\section*{Bin and difference corrections in slanted-edge analysis}

\subsection*{Problem 1. What a slanted edge samples}

\textbf{Lecturer.} Take a noise-free, linear camera with identical pixels on a square grid of pitch $p$. Its blur, including the collecting aperture of the pixel, is shift invariant. It images a straight edge between two uniform fields, tilted by a known angle $\theta$ against the pixel columns. Let $x$ be the distance from the edge along its normal, in the sensor plane. The line spread function $\ell(x)$ is real, integrable and of unit area. The transfer function is
\begin{equation}
H(f)=\int_{-\infty}^{\infty}\ell(x)\,e^{-2\pi i f x}\,dx ,
\label{eq:otf}
\end{equation}
with $f$ in cycles per unit length, and the modulation transfer function (MTF) is $|H|$. Relate the pixel values to $\ell$ and find where the samples lie.

\paragraph{Solution.}
\textbf{Student.} I scale the dark field to 0 and the bright field to 1. The bright half plane is a superposition of lines, so a pixel centred at $x$ reads
\begin{equation}
S(x)=\int_{-\infty}^{x}\ell(s)\,ds ,\qquad S'(x)=\ell(x).
\label{eq:edge}
\end{equation}
But the pixels are a distance $p$ apart. How can they give this edge profile on a finer grid?

\textbf{Lecturer.} Use all the rows. The pixel in column $m$ and row $j$ lies at
\begin{equation}
x_{mj}=x_{00}+p\cos\theta\,(m-j\tan\theta).
\label{eq:positions}
\end{equation}
Each row gives a comb of samples, displaced from the previous comb by $\tan\theta$ times its spacing. For irrational $\tan\theta$, Weyl's equidistribution theorem says that the fractional parts of $j\tan\theta$ fill the unit interval uniformly as the number of rows grows. We work in that limit, so the samples cover the $x$ axis with uniform density.

\subsection*{Problem 2. The bin factor}

\textbf{Lecturer.} Sort the samples into bins of width $d$, measured along $x$ and centred at $x=nd$ for integer $n$. Average within each bin. Find the effect on the transfer function.

\paragraph{Solution.}
\textbf{Student.} Why should there be any? Every sample lies on the true curve.

\textbf{Lecturer.} Their mean need not. The mean of $x^2$ over the bin at the origin is $d^2/12$, while its central value is 0. With uniform density the bin values are
\begin{equation}
E_n=\bar S(nd),\qquad
\bar S(x)=\frac1d\int_{-d/2}^{d/2}S(x+s)\,ds .
\label{eq:bin}
\end{equation}
Differentiating and using \eqref{eq:edge} shows that $\bar S'$ is the moving average of $\ell$ over a width $d$. By \eqref{eq:otf}, replacing $x$ with $x+s$ multiplies a transform by $e^{2\pi i f s}$. A moving average over any width $w$ therefore multiplies it by
\begin{equation}
\frac1w\int_{-w/2}^{w/2}e^{2\pi i f s}\,ds
=\operatorname{sinc}(\pi f w),
\label{eq:box}
\end{equation}
where our convention is $\operatorname{sinc}u=(\sin u)/u$ and $\operatorname{sinc}0=1$. The transform of $\bar S'$ is thus $H(f)\operatorname{sinc}(\pi f d)$.

\subsection*{Problem 3. The difference factor}

\textbf{Lecturer.} Estimate the line spread function by the central difference
\begin{equation}
D_n=\frac{E_{n+1}-E_{n-1}}{2d}.
\label{eq:diff}
\end{equation}
Find the combined factor of binning and differencing.

\paragraph{Solution.}
\textbf{Student.} The grid spacing is $d$. Is it not just a second $\operatorname{sinc}(\pi f d)$?

\textbf{Lecturer.} The two values you subtract are $2d$ apart. We have $D_n=g(nd)$ with
\begin{equation}
g(x)=\frac{\bar S(x+d)-\bar S(x-d)}{2d}
=\frac{1}{2d}\int_{-d}^{d}\bar S'(x+s)\,ds .
\label{eq:g}
\end{equation}
This is a moving average of width $2d$. By \eqref{eq:box} the transform of $g$ is $H(f)\,C(f)$, where
\begin{equation}
C(f)=\frac{\sin(\pi f d)}{\pi f d}\;\frac{\sin(2\pi f d)}{2\pi f d}.
\label{eq:C}
\end{equation}

\textbf{Student.} Let me check on the wave $e^{2\pi i f x}$. The difference multiplies it by $i\sin(2\pi f d)/d$ and the derivative by $2\pi i f$. The ratio is $\operatorname{sinc}(2\pi f d)$, as you say. But the window of width $2d$ already contains a bin. Are we counting the bin twice?

\textbf{Lecturer.} The averages act in succession, so their windows are convolved. Rectangles of widths $d$ and $2d$ give a trapezoid with base $3d$. That is the stretch from the left end of bin $n-1$ to the right end of bin $n+1$, the two bins that enter \eqref{eq:diff}. The transform of this trapezoid is the product \eqref{eq:C}.

\subsection*{Problem 4. From samples to the corrected MTF}

\textbf{Lecturer.} The data are the numbers $D_n$. For a record of unlimited length their spectrum is
\begin{equation}
G(f)=d\sum_{n=-\infty}^{\infty}D_n\,e^{-2\pi i f n d}.
\label{eq:G}
\end{equation}
Find a condition under which dividing $|G|$ by $C$ returns the MTF, and the range of $f$ in which it does.

\paragraph{Solution.}
\textbf{Student.} The function $g$ is continuous and integrable and has an integrable derivative, so Poisson's summation formula applies:
\begin{equation}
G(f)=\sum_{k=-\infty}^{\infty}H(f-k/d)\,C(f-k/d).
\label{eq:alias}
\end{equation}
Since $C(k/d)=0$ for $k\neq0$, we get $G(0)=1$, and no further normalisation is needed. But I have infinitely many terms. How can one division undo them all?

\textbf{Lecturer.} We add the premise of a band limit: $H(f)=0$ for $|f|\ge f_c$, with $f_c\le 1/(2d)$. For $0\le f<1/(2d)$, every term with $k\ne0$ has $|f-k/d|>1/(2d)$ and vanishes. The double-angle formula gives
\begin{equation}
C(f)=\operatorname{sinc}^2(\pi f d)\,\cos(\pi f d),
\label{eq:Ccos}
\end{equation}
so $C$ is positive in this range and has its first zero at $f_0=1/(2d)$. Hence $|G|=|H|\,C$, and
\begin{equation}
|H(f)|=\frac{|G(f)|}{\operatorname{sinc}(\pi f d)\,\operatorname{sinc}(2\pi f d)},
\qquad 0\le f<f_0 .
\label{eq:result}
\end{equation}

\textbf{Student.} Why stop at $f_0$? Just beyond it, $C$ is nonzero again.

\textbf{Lecturer.} At $f_0$ each term of \eqref{eq:alias} contains the factor $\sin(\pi-2\pi k)=0$, so $G(f_0)=0$ whatever $H$ is. Beyond it, \eqref{eq:G} with real $D_n$ gives $G(1/d-f)=G(f)^*$. The modulus there mirrors the values below $f_0$ and contains no new information.

\subsection*{Problem 5. Can the band limit be dropped?}

\textbf{Student.} Might \eqref{eq:result} survive without your extra premise?

\textbf{Lecturer.} Try it on an unblurred step, for which $|H|=1$ at every frequency. Put the step first at a bin centre and then at a bin boundary.

\paragraph{Solution.}
\textbf{Student.} With the step at the centre of bin 0, the values $E_{-1},E_0,E_1$ are $0,\tfrac12,1$. The nonzero differences are $D_0=1/(2d)$ and $D_{\pm1}=1/(4d)$. With the step between bins 0 and 1, they are $D_0=D_1=1/(2d)$. Below $f_0$, \eqref{eq:G} gives
\begin{equation}
|G|_{\mathrm{centre}}=\cos^2(\pi f d),\qquad
|G|_{\mathrm{boundary}}=\cos(\pi f d).
\label{eq:step}
\end{equation}
At $fd=1/8$, division by $C$ yields 0.973 and 1.053, where the true MTF is 1.

\textbf{Lecturer.} The same MTF has produced two different spectra, because the terms with $k\neq0$ in \eqref{eq:alias} carry phases set by the position of the step within its bin. No factor depending on $f$ and $d$ alone can correct both. The band limit removes those terms.

\subsection*{Problem 6. A phone pixel}

\textbf{Lecturer.} Take $p=1\,\mu$m and $d=p/4$, with uniformly filled bins and an unlimited record. As a model camera, assume an aberration-free lens with a circular pupil and f-number $N=2$, incoherent light of wavelength $\lambda=550$ nm, and a slant $\theta=0.1$ rad. Assume also that each pixel collects uniformly over its whole square, without cross-talk. Find the bias at the pixel Nyquist frequency $f_N=1/(2p)$ and the bias in the frequency at which the MTF falls to $1/2$.

\paragraph{Solution.}
\textbf{Student.} The bin width is 0.25 $\mu$m. The first zero is $f_0=2/p=2.0$ cycles/$\mu$m, four times $f_N=0.50$ cycles/$\mu$m. At $f_N$ we have $fd=1/8$, so
\begin{equation}
C(f_N)=\operatorname{sinc}\frac{\pi}{8}\,\operatorname{sinc}\frac{\pi}{4}
=0.9745\times0.9003=0.8774.
\label{eq:nyquist}
\end{equation}
But if the lens passes frequencies above $f_N$, does that not break the band limit?

\textbf{Lecturer.} The sample spacing in \eqref{eq:alias} is $d$, so the cutoff must be compared with $f_0$. In scalar paraxial diffraction theory, the transfer function of the lens is the normalised overlap of two displaced pupils,
\begin{equation}
L(f)=\frac{2}{\pi}\left(\arccos\nu-\nu\sqrt{1-\nu^2}\right),
\qquad \nu=\frac{|f|}{f_c},\qquad f_c=\frac{1}{\lambda N},
\label{eq:lens}
\end{equation}
for $\nu\le1$, and zero beyond. Here $f_c=0.909$ cycles/$\mu$m, above $f_N$ but below $f_0$, so \eqref{eq:result} applies. The uncorrected value at $f_N$ is 12.3\,\% too low and must be multiplied by 1.14.

\textbf{Student.} The pixel aperture is a moving average too. Should I divide that out as well?

\textbf{Lecturer.} The aperture belongs to the camera, so it stays in $H$. Projected onto the edge normal, the square is the convolution of rectangles of widths $p\cos\theta$ and $p\sin\theta$. By \eqref{eq:box},
\begin{equation}
H(f)=L(f)\,\operatorname{sinc}(\pi f p\cos\theta)\,\operatorname{sinc}(\pi f p\sin\theta).
\label{eq:model}
\end{equation}
With \eqref{eq:C}, the model gives these values:

\begin{center}
\begin{tabular}{cccccc}
\hline
$f$ (cycles/$\mu$m) & Bin factor & Difference factor & $C$ & $|G|$ & MTF $|H|$\\
\hline
0.125 & 0.998 & 0.994 & 0.992 & 0.798 & 0.804\\
0.250 & 0.994 & 0.974 & 0.968 & 0.570 & 0.589\\
0.500 & 0.974 & 0.900 & 0.877 & 0.188 & 0.215\\
0.750 & 0.943 & 0.784 & 0.740 & 0.0191 & 0.0259\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Since $f_c<1/p$, every factor in \eqref{eq:model} and \eqref{eq:C} is positive and decreasing between 0 and $f_c$, so each curve crosses $1/2$ once. The model's MTF does so at 0.303 cycles/$\mu$m and the uncorrected curve at 0.289 cycles/$\mu$m, which is 4.4\,\% too low. The difference factor lies further from 1 than the bin factor. Could I correct for it alone?

\textbf{Lecturer.} You would be left with $|H|\operatorname{sinc}(\pi f d)$, still 2.6\,\% too low at $f_N$. Dividing by both factors takes the model's value at $f_N$ from 0.188 to 0.215, and since $f_c<f_0$ it restores the MTF over the whole passband of the lens.

How much of the MTF do binning and differencing remove across this passband? The plot shows $|H|$, the uncorrected $|G|$, their ratio $C$ and the bin factor alone up to $f_c$, for $p=1\,\mu$m, $d=p/4$, $N=2$, $\lambda=550$ nm and $\theta=0.1$ rad. The gap between $|H|$ and $|G|$ closes towards the cutoff only because both tend to zero: the relative loss $1-C$ keeps growing, from 12.3\,\% at $f_N$ to 36\,\% near $f_c$, and the bin factor accounts for the smaller part of it.

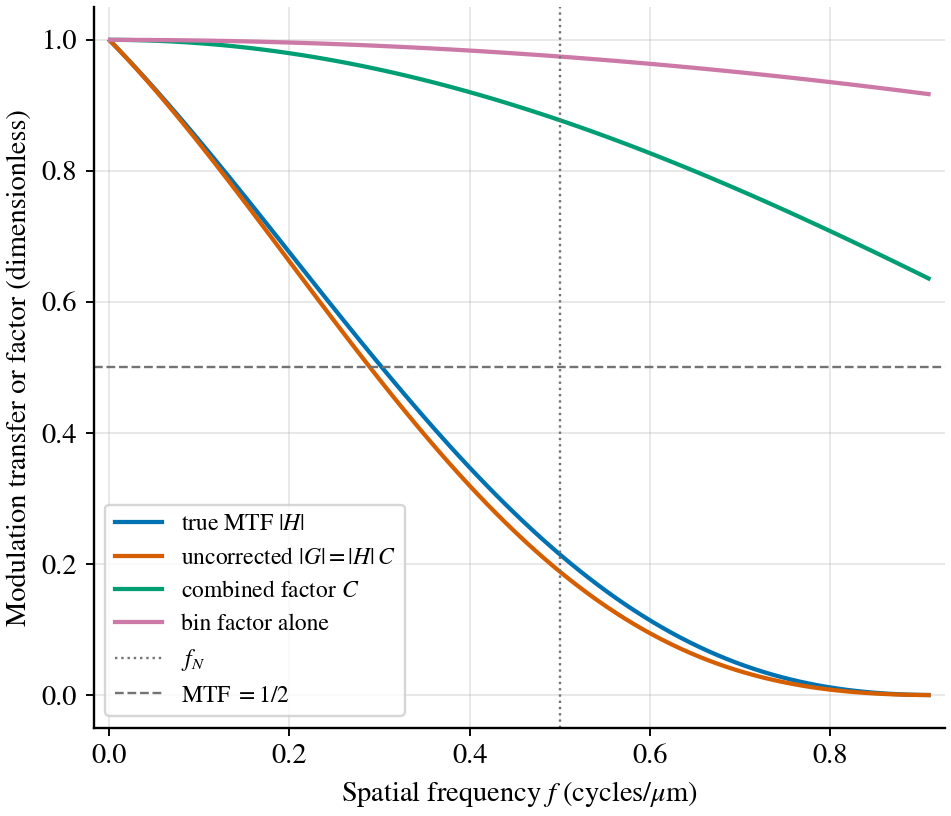

